Jahn's rule and first-order Coriolis splitting

Premises and conventions

Consider a nonlinear molecule in a nondegenerate electronic state. Its nuclei, of masses m_i, move in a harmonic Born–Oppenheimer potential about equilibrium positions a_i, measured from the centre of mass. The molecule-fixed axes α = x, y, z are right-handed principal axes adapted to the symmetry elements. The displacements d_i obey the Eckart conditions Σ m_i d_i = 0 and Σ m_i a_i × d_i = 0. Normal coordinates Q_r of angular frequency ω_r are defined by real vectors L_ir:

√m_i d_i = Σ_r L_ir Q_r,   Σ_i L_ir · L_is = δ_rs.   (1)

Angular momenta are in units of ħ and energies are wave numbers. Representations are taken over the real numbers, so a complex-conjugate pair counts as one degenerate species. Each mode spans one irreducible species.

The Coriolis term

When the axes turn with angular velocity Ω, nucleus i has velocity Ω × (a_i + d_i) + ḋ_i. The cross term in the kinetic energy T is Ω · Σ m_i (a_i + d_i) × ḋ_i, and the second Eckart condition removes the part containing a_i. With (1) and the instantaneous inertia tensor I,

T = ½ Ω · IΩ + Ω · bQ̇ + ½ Σ_s Q̇_s²,   b_αs = Σ_r ζ(α,r,s) Q_r,

where the Coriolis constants are

ζ(α,r,s) = Σ_i (L_ir × L_is)_α = −ζ(α,s,r).   (2)

Differentiating T with respect to Q̇ and Ω gives the momenta P = Q̇ + bᵀΩ and ħJ = IΩ + bQ̇. Define the vibrational angular momentum p by

ħp_α = (bP)_α = Σ_rs ζ(α,r,s) Q_r P_s.

Then ħ(J − p) = (I − bbᵀ)Ω, and completing the square in Q̇ gives

T = ½ ħ² (J − p) · (I − bbᵀ)⁻¹ (J − p) + ½ Σ_s P_s².

As a further premise, replace I − bbᵀ by its equilibrium value, which is diagonal with moments I_α. With B_α = ħ/(4πcI_α), the Hamiltonian is

H = H_vib + Σ_α B_α J_α² − 2 Σ_α B_α J_α p_α + Σ_α B_α p_α².   (3)

H_vib describes the harmonic oscillators, and the third term is the Coriolis interaction. The J_α act on the orientation of the axes and commute with the vibrational operators. Being molecule-fixed components, they obey the reversed commutation rule [J_x, J_y] = −iJ_z.

Let |r⟩ be the state with one quantum in Q_r. The oscillator elements ⟨1|Q|0⟩ = √(ħ/2ω) and ⟨1|P|0⟩ = i√(ħω/2), inserted in Q_r P_s − Q_s P_r, give

⟨r|p_α|s⟩ = −i ζ(α,r,s) (ω_r + ω_s)/(2√(ω_r ω_s)).   (4)

Within a degenerate mode this is −iζ(α,r,s). In the ground state p has zero expectation value.

We take each vibrational level considered to be separated from the others and work to first order, diagonalising H within that level. The last term of (3) does not involve the rotation. It is real and totally symmetric, so by Schur's lemma it is a constant within a fundamental. We absorb it in the band origin ν₀, measured from the rotationless ground state.

Jahn's rule

A point-group operation g permutes equivalent nuclei and transforms every displacement by an orthogonal matrix O. It transforms the vectors L of two modes, of species Γ_r and Γ_s, by representation matrices D and D′. The sum in (2) is unchanged by the permutation, and any two vectors satisfy Ov × Ov′ = (det O) O(v × v′). Evaluating (2) for the transformed vectors in both ways gives

Σ_r′s′ D_r′r D′_s′s ζ(α,r′,s′) = (det O) Σ_β O_αβ ζ(β,r,s).   (5)

The matrices (det O)O form the representation of the rotations R_x, R_y, R_z. Equation (5) therefore says that ζ is a linear map from Γ_r × Γ_s to that representation, commuting with the group. By Schur's lemma its part in an irreducible species vanishes if that species is absent from the product. This is Jahn's rule:

ζ(α,r,s) = 0 unless Γ_r × Γ_s contains the species of R_α.

If r and s belong to the same mode Γ, the antisymmetry in (2) makes the map vanish on the symmetric part of Γ × Γ. The species of R_α must then occur in the antisymmetric square, whose character is

χ_anti(g) = ½[χ(g)² − χ(g²)].   (6)

Both conditions are necessary ones and leave the size of ζ open.

A nondegenerate mode has no antisymmetric square and hence no first-order Coriolis energy. In C₂ᵥ, for example, B₁ × B₂ = A₂ is the species of R_z. The out-of-plane and in-plane bends of a planar H₂CO frame that have these species can thus be coupled about the twofold axis, but neither has a first-order splitting.

In the group T_d, order the classes as E, 8C₃, 3C₂, 6S₄, 6σ_d. The rotations span F₁, with characters (3, 0, −1, 1, −1). For F₂, with characters (3, 0, −1, −1, 1), equation (6) gives F₁, so a first-order splitting is allowed. For E, with characters (2, −1, 2, 0, 0), it gives (1, 1, 1, −1, −1), which is A₂, so the splitting is forbidden despite the degeneracy.

Symmetric top

Let z be the unique axis, a rotation or rotation–reflection axis of order three or more, and put B_z = A and B_x = B_y = B. A doubly degenerate mode (Q_a, Q_b) has a one-dimensional antisymmetric square, which cannot contain the two-dimensional species of (R_x, R_y). One constant remains, ζ = ζ(z,a,b), and within the mode

p_z = ζℓ,   ℓ = (Q_a P_b − Q_b P_a)/ħ = −i ∂/∂φ,

where φ is the polar angle in the (Q_a, Q_b) plane. The eigenvalues of ℓ are integers. In the fundamental the states (|a⟩ ± i|b⟩)/√2 have ℓ = ±1. If k is the eigenvalue of J_z, the Coriolis term is diagonal with value

E_C = −2ζAkℓ,   (7)

and the levels of the fundamental are

E = ν₀ + BJ(J + 1) + (A − B)k² − 2ζAkℓ.

For k ≠ 0 the states with kℓ > 0 and kℓ < 0 are split by 4|ζAk|. Interchanging a and b reverses both ζ and ℓ and leaves (7) unchanged.

Spherical top

In T_d or O_h all three B_α equal B. The components of a triply degenerate mode can be labelled x, y, z so that D = ±O, the sign depending on g. The Levi-Civita symbol ε then satisfies (5). The antisymmetric square is the rotational species taken once, so Schur's lemma makes this solution unique up to a factor:

ζ(α,β,γ) = ζ ε_αβγ.

Hence p = ζℓ within the mode, where ħℓ = Q × P. By (4), ℓ_α has the matrix elements −iε_αβγ in the fundamental. These describe an ordinary angular momentum with ℓ² = 2, and

H = ν₀ + BJ² − 2Bζ J · ℓ.

Define R = J − ℓ. Because of the reversed commutation rule, −J is an ordinary angular momentum, and −R = (−J) + ℓ follows the usual addition rule. Its quantum number is R = J + 1, J or J − 1, with R = 1 alone for J = 0. Squaring gives −2(J · ℓ) = R(R + 1) − J(J + 1) − 2, so that

E_C = 2BζJ   for R = J + 1,
E_C = −2Bζ   for R = J,
E_C = −2Bζ(J + 1)   for R = J − 1.   (8)

Infrared lines

Take the dipole moment to be linear in the normal coordinates. A mode with D = O then contributes μ′Q_α to its component α, with μ′ a constant. Along a space-fixed unit vector with molecule-fixed components λ_α, the dipole is μ′ λ · Q. The vector commutation rules are

[J_α, λ_β] = −i Σ_γ ε_αβγ λ_γ,   [ℓ_α, Q_β] = i Σ_γ ε_αβγ Q_γ.

They give

[J_α − ℓ_α, λ · Q] = −i Σ_βγ ε_αβγ (λ_γ Q_β + λ_β Q_γ) = 0,

since the bracket is symmetric in β and γ. A transition therefore conserves R.

A ground-state level J″ has ℓ = 0, R = J″ and energy BJ″(J″ + 1). The dipole is a vector, so the upper level has J = J″ + 1, J″ or J″ − 1, and R = J″ selects one sublevel of (8) in each case. Subtracting the lower energy gives

J = J″ + 1:   ν = ν₀ + 2B(J″ + 1) − 2Bζ(J″ + 2),
J = J″:   ν = ν₀ − 2Bζ,
J = J″ − 1:   ν = ν₀ − 2BJ″ + 2Bζ(J″ − 1),

where the last two require J″ ≥ 1. With n = J″ + 1, 0 and −J″ respectively, these combine into

ν = ν₀ − 2Bζ + 2B(1 − ζ)n.   (9)

The line spacing is 2B(1 − ζ). Equations (7) to (9) hold for harmonic vibrations, fixed moments of inertia and first order in the Coriolis term.

Illustration: a tetrahedral model of silane

Take SiH₄ with masses m = 1.008 amu for H and M = 27.977 amu for Si. Assume a tetrahedral shape, a bond length ρ = 1.5 Å and the potential

V = ½ f_ρ Σ_i (Δρ_i)² + ½ f_θ ρ² Σ_(i<j) (Δθ_ij)²,

with assumed constants f_ρ = 300 N/m for the four bonds and f_θ = 20 N/m for the six angles. The hydrogens lie at ρe_i, where e_i = (X_i, Y_i, Z_i)/√3 and the triples, in order of i, are (1, 1, 1), (1, −1, −1), (−1, 1, −1), (−1, −1, 1). Each moment of inertia is 8mρ²/3, so B = 2.79 cm⁻¹.

Removing translations and rotations from the displacement representation leaves the characters (9, 0, 1, −1, 3), or A₁ + E + 2F₂. Two orthonormal mass-weighted F₂ patterns that obey the Eckart conditions and transform as z are

u: (0, 0, 1/(2κ)) on each H and (0, 0, −2√(m/M)/κ) on Si,
w: (Y_i, X_i, 0)/√8 on hydrogen i, with Si at rest,

where κ² = 1 + 4(m/M). Their x and y partners follow by cyclic permutation. Equation (2) gives ζ = 1 for u and ζ = −1/2 for w. The cross terms vanish because X_i, Y_i and Z_i each sum to zero.

For amplitudes q_u and q_w, hydrogen i moves relative to Si by

δ_i = κq_u (0, 0, 1)/(2√m) + q_w (Y_i, X_i, 0)/√(8m).

To first order Δρ_i = e_i · δ_i. Differentiating cos θ_ij = e_i · e_j at its equilibrium value −1/3 gives ρΔθ_ij = −(3/√8)[(e_j + e_i/3) · δ_i + (e_i + e_j/3) · δ_j]. Hence

Δρ_i = Z_i (κq_u + √2 q_w)/√(12m),
ρΔθ_23 = −ρΔθ_14 = (√2 κq_u − q_w)/√(3m),

and the other angles are unchanged. Writing V = ½ K_uu q_u² + K_uw q_u q_w + ½ K_ww q_w², we find

K_uu = κ²(f_ρ + 4f_θ)/(3m),   K_uw = √2 κ(f_ρ − 2f_θ)/(3m),   K_ww = 2(f_ρ + f_θ)/(3m).

The eigenvalues are ω² = (K_uu + K_ww ± S)/2, with S = √[(K_uu − K_ww)² + 4(K_uw)²]. Call the upper mode ν₃ and the lower ν₄. The upper eigenvector is u cos η + w sin η, with cos 2η = (K_uu − K_ww)/S, and the lower is orthogonal to it. Therefore

ζ₃ = cos²η − ½ sin²η = ¼ + ¾ cos 2η,   ζ₄ = ¼ − ¾ cos 2η,

and ζ₃ + ζ₄ = 1/2 for any force constants. Equations (8) and (9) give the following values for the model, with E_C evaluated at J = 5.

Quantity | ν₃ | ν₄
ω/(2πc), cm⁻¹ | 2302 | 857
ζ | 0.0607 | 0.439
E_C for R = J + 1, cm⁻¹ | 1.69 | 12.2
E_C for R = J, cm⁻¹ | −0.338 | −2.45
E_C for R = J − 1, cm⁻¹ | −2.03 | −14.7
Line spacing, cm⁻¹ | 5.24 | 3.13

Without the Coriolis term both bands would have the spacing 2B = 5.57 cm⁻¹. With it both spacings are smaller, that of ν₄ more so, and their sum is fixed by the geometry and the hydrogen mass at 2B(2 − 1/2) = 3B = 8.36 cm⁻¹.

What one band loses in spacing the other gains, as the plot of 2B(1 − ζ) against f_θ shows for f_ρ = 300 N/m and the same masses and bond length. The spacings change slowly near the assumed f_θ = 20 N/m and cross at 99.7 N/m, where K_uu = K_ww and ζ₃ = ζ₄ = 1/4. At f_θ = f_ρ/2 the coupling K_uw vanishes and the modes are the pure patterns u and w, so the spacing of ν₃ falls to zero and that of ν₄ reaches 3B.

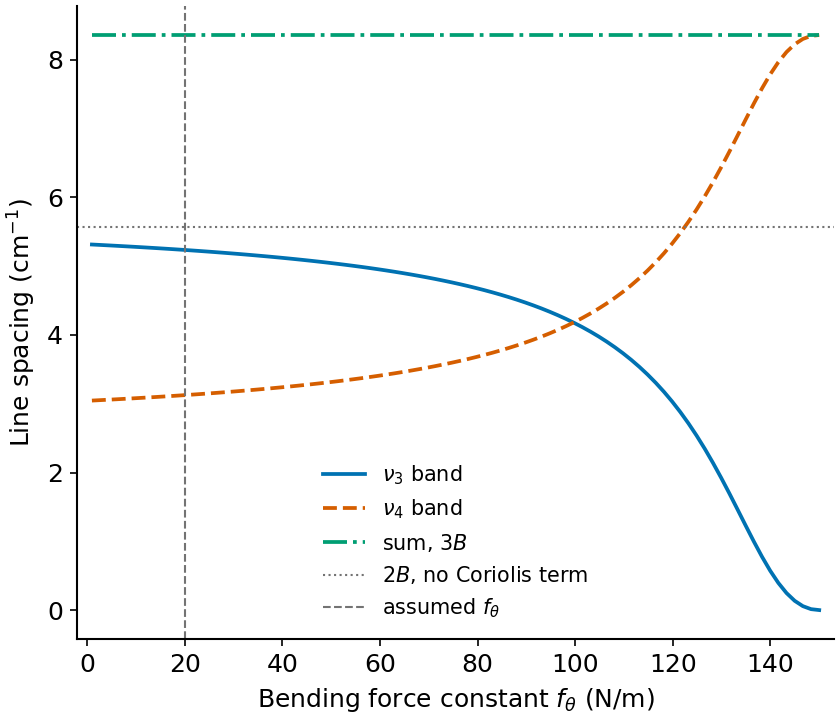

